\section{Colour correction when the noise has a mean}

A camera looks at a silicon wafer whose oxide film shows interference colours. The target colour $x$ is a column of three reflectances, one for each line of the lamp. The camera delivers $y=c+n$, where $c$ holds the three mean photoelectron numbers and $n$ is the noise. A matrix $M$ turns $y$ into the estimate $My$. This page examines one premise behind the best choice of $M$: that the noise has zero mean at every colour.

\textbf{Conventions.} $\langle\cdot\rangle$ averages over wafers and noise. Second moments are taken about zero: $R_{xc}=\langle xc^T\rangle$, $R_{cx}=R_{xc}^T$, and likewise for $R_{xx}$ and $R_{cc}$. The means are $\mu_x=\langle x\rangle$ and $\mu_c=\langle c\rangle$. The noise covariance $N$ is positive definite. The estimate has no added constant.

\subsection{Where the premise enters}

The mean-square error of any matrix $M$ is
\begin{equation}
J(M)=\langle|x-My|^2\rangle=\mathrm{tr}\left[R_{xx}-2M\langle yx^T\rangle+M\langle yy^T\rangle M^T\right].
\end{equation}
The two averages that contain $y$ are
\begin{equation}
\langle xy^T\rangle=R_{xc}+\langle xn^T\rangle,\qquad
\langle yy^T\rangle=R_{cc}+\langle cn^T\rangle+\langle nc^T\rangle+\langle nn^T\rangle .
\end{equation}
Suppose that the mean of $n$ at fixed $x$ and $c$ is zero. Averaging first over the noise then gives $\langle xn^T\rangle=0$ and $\langle cn^T\rangle=0$, and $\langle nn^T\rangle=N$. The variance of $n$ may still depend on $c$, so shot noise satisfies the premise.

With $S=R_{cc}+N$, completing the square gives
\begin{equation}
J(M)=J_0+\mathrm{tr}\left[(M-M_0)S(M-M_0)^T\right],
\end{equation}
\begin{equation}
M_0=R_{xc}S^{-1},\qquad J_0=\mathrm{tr}\left(R_{xx}-M_0R_{cx}\right).
\end{equation}
Since $S$ is positive definite, $M_0$ is the unique minimum.

\subsection{The first correction}

Now let the electronic black level drift by a fixed vector $b$, measured in electrons. The noise becomes $n=b+\nu$, where $\nu$ has zero mean at every colour and covariance $N$. The drift is a voltage error and not collected charge, so it leaves $N$ unchanged.

\textbf{Keeping the old matrix.} The error vector changes from $x-M_0(c+\nu)$ to the same vector minus $M_0b$. Let
\begin{equation}
m=\mu_x-M_0\mu_c
\end{equation}
be the mean error before the drift. Squaring and averaging gives
\begin{equation}
J(M_0,b)=J_0-2\,b^TM_0^Tm+|M_0b|^2 .
\end{equation}
The first correction is the term linear in $b$. The mean error itself moves from $m$ to $m-M_0b$.

\textbf{Refitting the matrix.} With the drift present, the moments are
\begin{equation}
P=R_{xc}+\mu_xb^T,\qquad T=S+\mu_cb^T+b\mu_c^T+bb^T ,
\end{equation}
and the new optimum is $M_b=PT^{-1}$. Inserting $M_b=M_0+D$ into $M_bT=P$ and keeping first order gives
\begin{equation}
D=\left(m\,b^T-M_0b\,\mu_c^T\right)S^{-1}+O(|b|^2).
\end{equation}
Completing the square again, now with $T$, shows what the refit gains:
\begin{equation}
J(M_0,b)-J(M_b,b)=\mathrm{tr}\left(DTD^T\right).
\end{equation}
Here $D$ is the full change of the matrix. It starts at first order in $b$, so the gain starts at second order. The linear correction to the error is therefore the same with and without a refit.

\subsection{Why shrinkage controls the linear term}

Let the camera be linear, $c=Bx$, with $B$ invertible. Then $R_{xc}=B^{-1}R_{cc}$ and $\mu_x=B^{-1}\mu_c$, so
\begin{equation}
m=B^{-1}\left(1-R_{cc}S^{-1}\right)\mu_c=B^{-1}NS^{-1}\mu_c .
\end{equation}
The mean error comes from the noise term in $S$. To see its action on colours, refer the noise to the target by $W=B^{-1}N(B^{-1})^T$. The average response to a colour is
\begin{equation}
M_0B=R_{xx}(R_{xx}+W)^{-1}.
\end{equation}
If $\rho$ is an eigenvalue of $R_{xx}W^{-1}$, the matching eigenvalue of $M_0B$ is $\rho/(1+\rho)$. Directions with small $\rho$ are shrunk most. This accepts a systematic error in exchange for less noise in the estimate. An offset $b$ then adds to that systematic error or opposes it, which is the content of the linear term.

\subsection{Size for oxide colours}

The lamp has lines at 450, 550 and 650 nm. Twelve equally frequent film thicknesses run from 40 to 480 nm in equal steps. The model film and substrate are lossless, with assumed refractive indices 1.5 and 4 at all three lines. At normal incidence from air, the amplitude coefficients are $r_1=(1-n_f)/(1+n_f)$ and $r_2=(n_f-n_s)/(n_f+n_s)$. Summing the multiple reflections gives
\begin{equation}
x_i=\frac{r_1^2+r_2^2+2r_1r_2\cos\phi_i}{1+r_1^2r_2^2+2r_1r_2\cos\phi_i},\qquad \phi_i=\frac{4\pi n_fd}{\lambda_i}.
\end{equation}

The model camera has $B=QA$. A perfect mirror would give an assumed $Q$ of 300 electrons per channel in a short exposure. The assumed cross-talk fractions are $a_1$ = 0.15 and $a_2$ = 0.05:
\begin{equation}
A=\begin{pmatrix}1-a_1-a_2&a_1&a_2\\a_1&1-2a_1&a_1\\a_2&a_1&1-a_1-a_2\end{pmatrix}.
\end{equation}
Independent Poisson shot noise and an assumed read noise $\sigma$ of 20 electrons rms give $N_{ii}=\langle c_i\rangle+\sigma^2$, with zero off-diagonal elements.

Without drift, $J_0$ = 0.0159, or a total rms colour error of 0.126 in reflectance. The three eigenvalues of $M_0B$ are 0.340, 0.527 and 0.970.

Take an assumed drift of $+$1 electron in every channel. The mean errors, target minus estimate, become:

\begin{tabular}{lccc}
Line (nm) & Mean target & Mean error, no drift & Mean error, with drift\\
\hline
450 & 0.234 & 0.00848 & 0.00523\\
550 & 0.217 & 0.00605 & 0.00292\\
650 & 0.237 & 0.00640 & 0.00309
\end{tabular}

The linear term changes the mean-square error by −0.852\% of $J_0$. The quadratic term adds 0.197\%. The complete changes, relative to $J_0$, are:

\begin{tabular}{lcc}
Drift per channel & Old matrix (\%) & Refitted matrix (\%)\\
\hline
$+$1 electron & −0.655 & −0.826\\
$-$1 electron & 1.05 & 0.879
\end{tabular}

The positive drift lowers the error of the old matrix because it opposes the shrinkage. The negative drift raises it. For a common drift $b=s(1,1,1)^T$, let $v=M_0(1,1,1)^T$. The linear and quadratic terms cancel at
\begin{equation}
s_*=\frac{2\,v^Tm}{|v|^2},
\end{equation}
which is 4.32 electrons in this model. Beyond $s_*$, a positive drift also raises the error.

The cancellation of the linear and quadratic terms at $s_*$ appears in the figure as the return of the old-matrix curve to zero change. The change in mean-square error is plotted against the common drift $s$ for the old and the refitted matrix, together with the linear term alone, at fixed $Q$ = 300 electrons and $\sigma$ = 20 electrons. All three curves share one tangent at $s=0$, and the gain from refitting opens up only away from it.

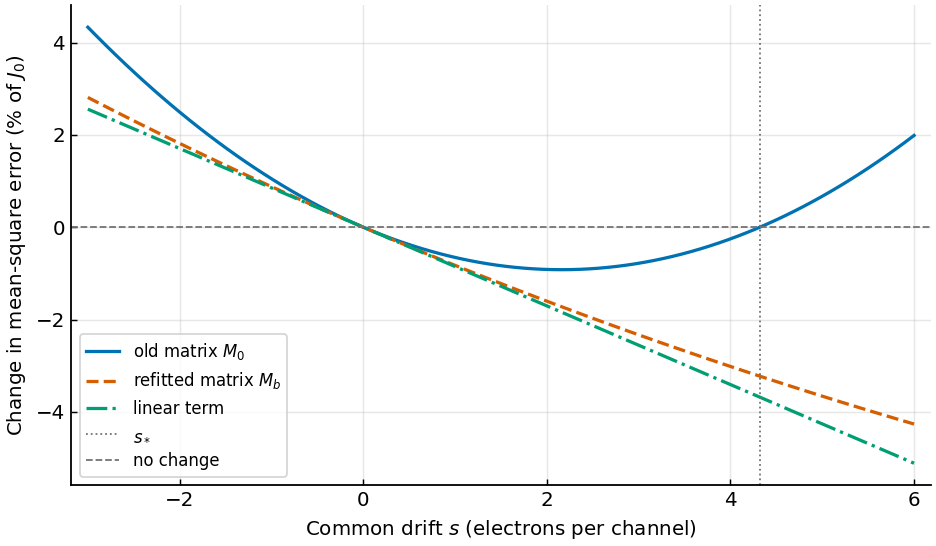

If $b$ is known, subtract it from $y$ before applying $M_0$. The remaining noise is $\nu$, which has zero mean at every colour, and the error returns to $J_0$.